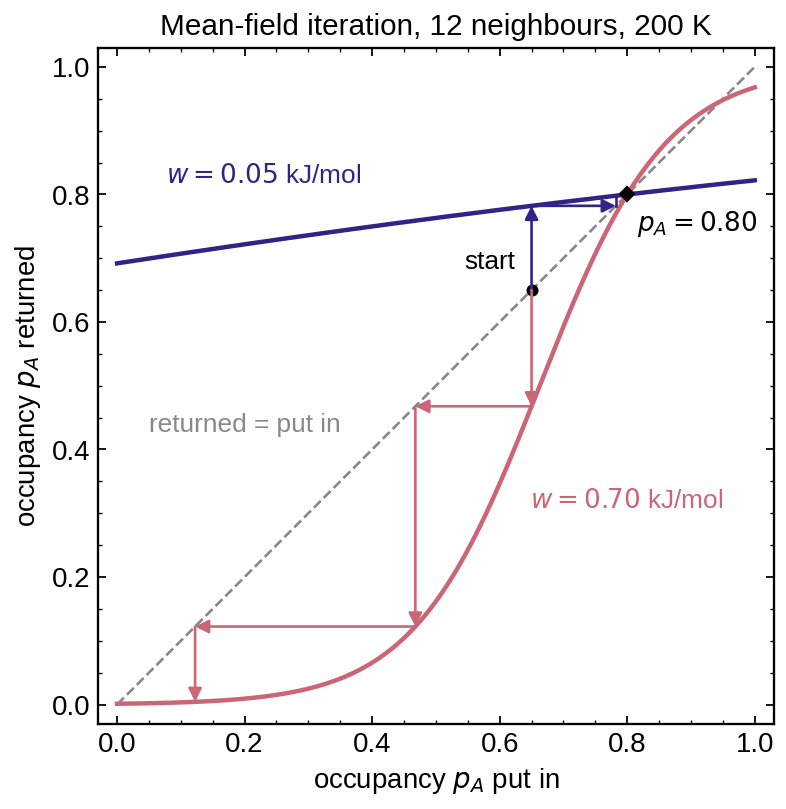

Some equations have their own answer as an ingredient. Consider a model crystal in which every molecule sits in one of two orientations, A or B, and has 12 neighbours. Each pair of unlike neighbours costs an extra energy $w$. To find the fraction $p_A$ of molecules in orientation A, we need the energy of turning one molecule. That energy depends on how its neighbours are oriented, and so on $p_A$ itself.

**Iteration** deals with this circle by going round it. Put in a trial occupancy, calculate the energy of turning a molecule among such neighbours, and let the Boltzmann factor return a new occupancy. Use that as the next trial. The mean-field approximation makes each round short: every molecule is given the average surroundings. If $\Delta E_0$ is the energy of B minus that of A without the coupling, one round is

$$p_{\text{returned}}=\frac{1}{1+e^{-[\Delta E_0+12w(2p_A-1)]/RT}},$$

where $R$ is the gas constant and $T$ the temperature. A solution is an occupancy that comes back unchanged, so on the figure it lies where a curve meets the dashed diagonal. For each of the two values of $w$, $\Delta E_0$ has been chosen so that $p_A=0.80$ is a solution. Both curves therefore pass through the black diamond.

The arrows carry out the algorithm. A vertical arrow runs to the curve: this is the calculation. A horizontal arrow runs to the diagonal: the result becomes the next input. Both paths begin at the black dot, 0.15 below the solution. Follow the blue path first. Read the height at which its upward arrow ends, and compare the distance still missing from 0.80 with the original 0.15. About one eighth is left. The next round again leaves about one eighth of what remained, so two rounds bring the error down to roughly 0.002.

The salmon path starts from the same dot and moves away from the diamond. Its first horizontal arrow ends near 0.47, so the error has grown from 0.15 to about 0.33. The formula and the arithmetic are sound, and the solution exists. What differs is the steepness of the curve.

Close to a solution, a curve is nearly a straight line of slope $s$. An input that is wrong by a small amount $e$ then returns a value that is wrong by $se$. After $n$ rounds the error is $s^n e$. It dies away if $s$ lies between −1 and 1, and grows if $s$ is outside that range. The slope of the salmon curve at the diamond can be estimated from points on either side: it climbs from about 0.59 at input 0.70 to about 0.92 at input 0.90, which gives

$$s\approx\frac{0.92-0.59}{0.20}\approx1.6.$$

An error of 0.001 would grow about a hundredfold in ten rounds.

Differentiating the formula shows which setting controls this. At a solution,

$$s=\frac{24\,w\,p_A(1-p_A)}{RT}.$$

At 200 K, $RT=1.663$ kJ/mol, and at $p_A=0.80$ the slope reaches 1 when

$$w=\frac{1.663}{24\times0.16}\ \text{kJ/mol}=0.43\ \text{kJ/mol}.$$

The two couplings drawn lie on opposite sides of this limit.

The second setting is the starting value. For the blue curve it hardly matters, since there is only one crossing and every start leads to it. The salmon curve meets the diagonal three times. Where it lies below the diagonal, each round lowers the occupancy; where it lies above, each round raises it. The diamond is thus a watershed. The drawn path runs down to the crossing close to zero, while a start at 0.85 would climb to the crossing at the upper right, whose position you can read from the axes. Both of these end points attract because the curve is shallow there.

A third setting, common in computer programs, is **damping**: move only part of the way from the old input to the returned value. With half steps, the error is multiplied by $(1+s)/2$ instead of $s$. For the salmon curve at the diamond this is 1.3, still greater than 1, so the path leaves more slowly but leaves all the same. For the blue curve the factor rises from about 0.12 to 0.56, and a quick calculation becomes a slow one. Damping is useful when a curve *falls* steeply through the diagonal. With $s=-1.5$, plain iteration jumps from side to side with growing error, whereas half steps give a factor of −0.25 and settle quickly.

To reach the diamond on the salmon curve, use another method. At input 0.70 the curve is below the diagonal and at 0.90 it is above, so a crossing lies between. Halve the interval, keep the half in which the change occurs, and repeat. This **bisection** does not depend on the slope.

The solution it finds is a balance of a delicate kind. In this mean-field model, a slight excess of A makes the surroundings favour A by more than is needed to maintain the excess. The occupancy 0.80 satisfies the equation, but a crystal with the stronger coupling would not stay there.